# Detailed balance for electron impact: excitation, ionisation and their inverses

## 1. Premises and conventions

- $T_e$ is an energy (Boltzmann's constant is absorbed). $m$ is the electron mass; atom and ion are treated as fixed, infinitely heavy centres.
- Everything sits in a large box of volume $V$. Free electrons are counted by their asymptotic momenta, as plane-wave states with two spin directions.
- Level 2 lies $\Delta E>0$ above level 1. Degeneracies are $g_1,g_2$ for the atomic levels and $g_{ion}$ for the ion.
- Cross sections are averaged over the initial internal states, spins and directions of incidence, and summed over the final ones. The states within a level are equally populated.
- The interaction is invariant under time reversal and no external magnetic field acts. Let $\theta$ reverse all momenta and angular momenta. The transition rates $w_{fi}$ from state $i$ to state $f$ then obey microreversibility:

$$w_{fi}=w_{\theta i,\,\theta f}. \tag{1}$$

- Electron states are sparsely occupied, so no final state is blocked. Electrons are uncorrelated.
- From Section 4 on, the electrons are Maxwellian.

**Rate coefficients.** Events per volume and time are

- excitation: $n_e n_1 K_{12}$; de-excitation: $n_e n_2 K_{21}$;
- ionisation from level $n$: $n_e n_n K_{iz}$; three-body capture into level $n$: $n_e^2 n_i K_{3b}$.

In capture, one electron is bound and the other carries off the released energy.

## 2. Counting free-electron states

Per spin direction, $Vk^3/(6\pi^2)$ states lie below wave number $k=\sqrt{2m\varepsilon}/\hbar$. Differentiating with respect to $\varepsilon$,

$$\rho(\varepsilon)=\frac{V m^{3/2}\sqrt{\varepsilon}}{\sqrt2\,\pi^2\hbar^3}. \tag{2}$$

With the speed $v=\sqrt{2\varepsilon/m}$,

$$\frac{\rho(\varepsilon)\,v(\varepsilon)}{V}=\frac{m\,\varepsilon}{\pi^2\hbar^3}. \tag{3}$$

This product is what puts a factor of energy beside each cross section below.

## 3. Klein–Rosseland relation

Define two sets of states of "atom + free electron":

- $A_1$: atom in level 1, electron energy between $\varepsilon+\Delta E$ and $\varepsilon+\Delta E+d\varepsilon$;
- $A_2$: atom in level 2, electron energy between $\varepsilon$ and $\varepsilon+d\varepsilon$.

Energy conservation sends every excitation that starts in $A_1$ into $A_2$, and every de-excitation that starts in $A_2$ into $A_1$.

Reversal $\theta$ leaves energies unchanged, so it maps each set onto itself. Summing (1) over both sets gives

$$\sum_{i\in A_1}\sum_{f\in A_2}w_{fi}=\sum_{f\in A_2}\sum_{i\in A_1}w_{if}. \tag{4}$$

Now express each side by a cross section. One electron in the box has flux $v/V$, so it excites a given atom at the mean rate $v\sigma_{12}/V$. The set $A_1$ holds $2g_1\rho(\varepsilon+\Delta E)\,d\varepsilon$ states, and $A_2$ holds $2g_2\rho(\varepsilon)\,d\varepsilon$. Hence (4) reads

$$2g_1\,\rho(\varepsilon+\Delta E)\,\frac{v(\varepsilon+\Delta E)}{V}\,\sigma_{12}(\varepsilon+\Delta E)\,d\varepsilon
=2g_2\,\rho(\varepsilon)\,\frac{v(\varepsilon)}{V}\,\sigma_{21}(\varepsilon)\,d\varepsilon .$$

Insert (3) and cancel common factors:

$$\boxed{g_1(\varepsilon+\Delta E)\,\sigma_{12}(\varepsilon+\Delta E)=g_2\,\varepsilon\,\sigma_{21}(\varepsilon)} \tag{5}$$

No electron energy distribution has entered.

## 4. Maxwellian rate coefficients

The normalised energy distribution is

$$f(\varepsilon)=\frac{2}{\sqrt\pi}\,T_e^{-3/2}\sqrt{\varepsilon}\;e^{-\varepsilon/T_e}. \tag{6}$$

Averaging $v\sigma$ over it gives, for any cross section,

$$K=\int f\,v\,\sigma\,d\varepsilon=\sqrt{\frac{8}{\pi m}}\;T_e^{-3/2}\int \varepsilon\,\sigma(\varepsilon)\,e^{-\varepsilon/T_e}\,d\varepsilon. \tag{7}$$

For de-excitation, replace $\varepsilon\sigma_{21}(\varepsilon)$ by means of (5), then set $E=\varepsilon+\Delta E$:

$$\int_0^\infty\varepsilon\,\sigma_{21}(\varepsilon)\,e^{-\varepsilon/T_e}d\varepsilon
=\frac{g_1}{g_2}\,e^{\Delta E/T_e}\int_{\Delta E}^\infty E\,\sigma_{12}(E)\,e^{-E/T_e}dE .$$

The prefactor in (7) is common to both rates, so

$$\boxed{K_{21}=\frac{g_1}{g_2}\,e^{\Delta E/T_e}\,K_{12}} \tag{8}$$

If excitation and de-excitation balance, $n_2/n_1=K_{12}/K_{21}=(g_2/g_1)e^{-\Delta E/T_e}$, the Boltzmann ratio at $T_e$.

## 5. Ionisation and three-body capture at fixed energies

Let $I_n$ be the ionisation energy of level $n$. An incident electron of energy $E>I_n$ leaves two free electrons with energies $\varepsilon<\varepsilon'$ and

$$\varepsilon+\varepsilon'=E-I_n .$$

Let $s(E;\varepsilon)\,d\varepsilon$ be the cross section for the slower one to lie in $d\varepsilon$. The total ionisation cross section is

$$\sigma_{iz}(E)=\int_0^{(E-I_n)/2}s(E;\varepsilon)\,d\varepsilon. \tag{9}$$

For the inverse process, one ion and one electron pair in the box undergo capture into level $n$ at the mean rate $q(\varepsilon,\varepsilon')/V^2$. This defines $q$.

Count the states on each side:

- atom in level $n$ and incident electron in $dE$: $2g_n\rho(E)\,dE$;
- ion and pair in $d\varepsilon\,d\varepsilon'$: $g_{ion}\,2\rho(\varepsilon)d\varepsilon\;2\rho(\varepsilon')d\varepsilon'$.

Since $\varepsilon<\varepsilon'$, each pair of identical electrons is counted once. At fixed $\varepsilon$, $dE=d\varepsilon'$.

The argument that led to (4) applies to these two sets as well, because energy conservation links them and $\theta$ maps each onto itself. Therefore

$$2g_n\,\rho(E)\,\frac{v(E)}{V}\,s(E;\varepsilon)=4g_{ion}\,\rho(\varepsilon)\rho(\varepsilon')\,\frac{q(\varepsilon,\varepsilon')}{V^2}.$$

From (2), $\rho(\varepsilon)\rho(\varepsilon')/V^2=m^3\sqrt{\varepsilon\varepsilon'}/(2\pi^4\hbar^6)$. With (3) on the left,

$$q(\varepsilon,\varepsilon')=\frac{g_n}{g_{ion}}\;\frac{\pi^2\hbar^3}{m^2}\;\frac{E\,s(E;\varepsilon)}{\sqrt{\varepsilon\varepsilon'}}. \tag{10}$$

## 6. Ratio of the thermal rate coefficients

The density of electrons in $d\varepsilon$ is $n_e f(\varepsilon)d\varepsilon$, and likewise for $d\varepsilon'$. Summing over pairs, each counted once,

$$K_{3b}=\iint_{\varepsilon<\varepsilon'}f(\varepsilon)f(\varepsilon')\,q(\varepsilon,\varepsilon')\,d\varepsilon\,d\varepsilon'. \tag{11}$$

From (6),

$$f(\varepsilon)f(\varepsilon')=\frac{4}{\pi T_e^3}\sqrt{\varepsilon\varepsilon'}\;e^{-(E-I_n)/T_e}.$$

The square root cancels the one in (10). Change variables from $(\varepsilon,\varepsilon')$ to $(\varepsilon,E)$; the Jacobian is 1 and the region becomes $E>I_n$, $0<\varepsilon<(E-I_n)/2$. The integral over $\varepsilon$ is then (9):

$$K_{3b}=\frac{g_n}{g_{ion}}\;\frac{4\pi\hbar^3}{m^2T_e^3}\;e^{I_n/T_e}\int_{I_n}^\infty E\,\sigma_{iz}(E)\,e^{-E/T_e}\,dE. \tag{12}$$

The same integral appears in $K_{iz}$ through (7). Dividing,

$$\frac{K_{3b}}{K_{iz}}=\frac{g_n}{g_{ion}}\;\frac{4\pi\hbar^3}{m^2T_e^3}\sqrt{\frac{\pi m}{8}}\;T_e^{3/2}\,e^{I_n/T_e}
=\frac{g_n}{g_{ion}}\;\frac{\sqrt2\,\pi^{3/2}\hbar^3}{(mT_e)^{3/2}}\;e^{I_n/T_e}.$$

Introduce the thermal wavelength $\lambda_e=h/\sqrt{2\pi mT_e}$. Since $h=2\pi\hbar$, $\lambda_e^3/2=\sqrt2\,\pi^{3/2}\hbar^3/(mT_e)^{3/2}$, and

$$\boxed{\frac{K_{3b}}{K_{iz}}=\frac{g_n}{2g_{ion}}\,\lambda_e^3\,e^{I_n/T_e}} \tag{13}$$

The ratio is a volume, because $K_{3b}$ multiplies one more density than $K_{iz}$.

**Consequences.**

- If ionisation from level $n$ and capture into it balance, $n_n/(n_en_i)=K_{3b}/K_{iz}$. This is the Saha relation for that level.
- Take (13) for levels 1 and 2 of one atom, with $I_1-I_2=\Delta E$. The quotient of the two ratios is $(g_1/g_2)e^{\Delta E/T_e}=K_{21}/K_{12}$, in agreement with (8).
- The logarithmic slope of (13) in $T_e$ is $-3/2-I_n/T_e$. Heating the electrons therefore lowers capture relative to ionisation.

## 7. Hydrogen levels

Use the nonrelativistic Bohr levels. With $E_h$ the Hartree energy,

$$I_n=\frac{E_h}{2n^2},\qquad g_n=\sum_{l=0}^{n-1}2(2l+1)=2n^2,\qquad g_{ion}=1.$$

Proton spin would multiply $g_n$ and $g_{ion}$ by the same factor and is left out of both. Equation (13) becomes

$$R_n\equiv\frac{K_{3b}}{K_{iz}}=n^2\lambda_e^3\exp\!\left(\frac{E_h}{2n^2T_e}\right). \tag{14}$$

Treat $u=n^2$ as continuous. Then

$$\frac{d\ln R_n}{du}=\frac1u-\frac{E_h}{2T_e\,u^2},$$

which is negative below $u=E_h/(2T_e)$ and positive above. The ratio is thus smallest where $I_n=T_e$: at lower $n$ the exponential raises it, at higher $n$ the degeneracy does.

The principal quantum number $n$ is varied continuously in the plot of (14), with $T_e$ held at 0.5, 1 and 2 eV on the three curves; only integer $n$ are actual levels. As $T_e$ rises, the whole curve drops and its minimum moves to lower $n$. The vertical line marks the minimum for $T_e=$ 1 eV.

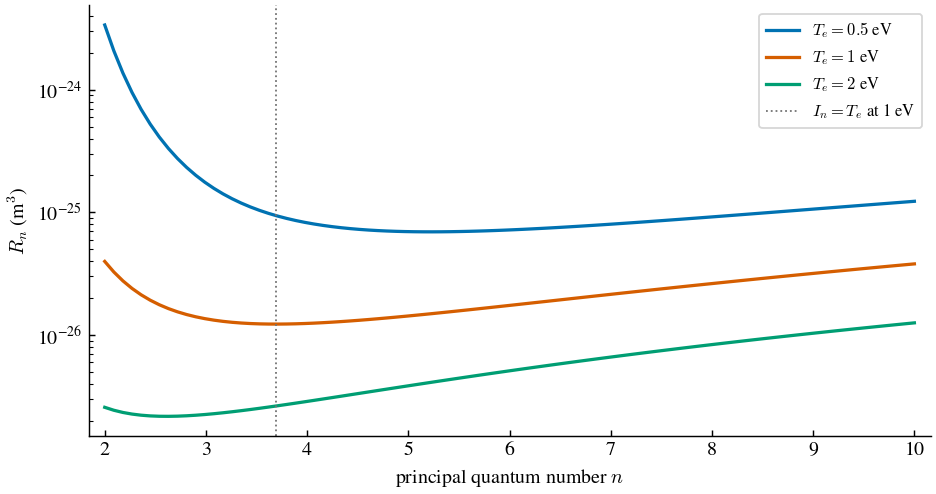

## 8. Numerical illustration: H(4) in a hydrogen process plasma

Take $T_e=$ 1 eV, $n_e=n_i=$ 10¹⁸ m$^{-3}$ and an H(4) density $n_4=$ 10¹² m$^{-3}$.

1. Thermal wavelength: $\lambda_e=$ 0.692 nm. By (2) and (6), the mean occupation of an electron state is $n_e f V/(2\rho)=(n_e\lambda_e^3/2)e^{-\varepsilon/T_e}$. Its largest value is 1.66 × 10⁻¹⁰, consistent with the premise of sparse occupation.
2. Ionisation energy: $I_4=$ 0.850 eV.
3. Position of the minimum of (14): $n=\sqrt{E_h/(2T_e)}=$ 3.69. Among the integers, $n=4$ gives the smallest ratio.
4. Ratio of rate coefficients: $R_4=$ 1.24 × 10⁻²⁶ m$^3$.
5. Ratio of event rates, capture into H(4) to ionisation from it:

$$\frac{n_e^2n_iK_{3b}}{n_en_4K_{iz}}=\frac{n_en_i}{n_4}R_4 .$$

Its value is 0.0124, so ionisation from H(4) outpaces three-body capture into it. At the same $n_e$, $n_i$ and $T_e$, the two rates would be equal at $n_4=n_en_iR_4=$ 1.24 × 10¹⁰ m$^{-3}$.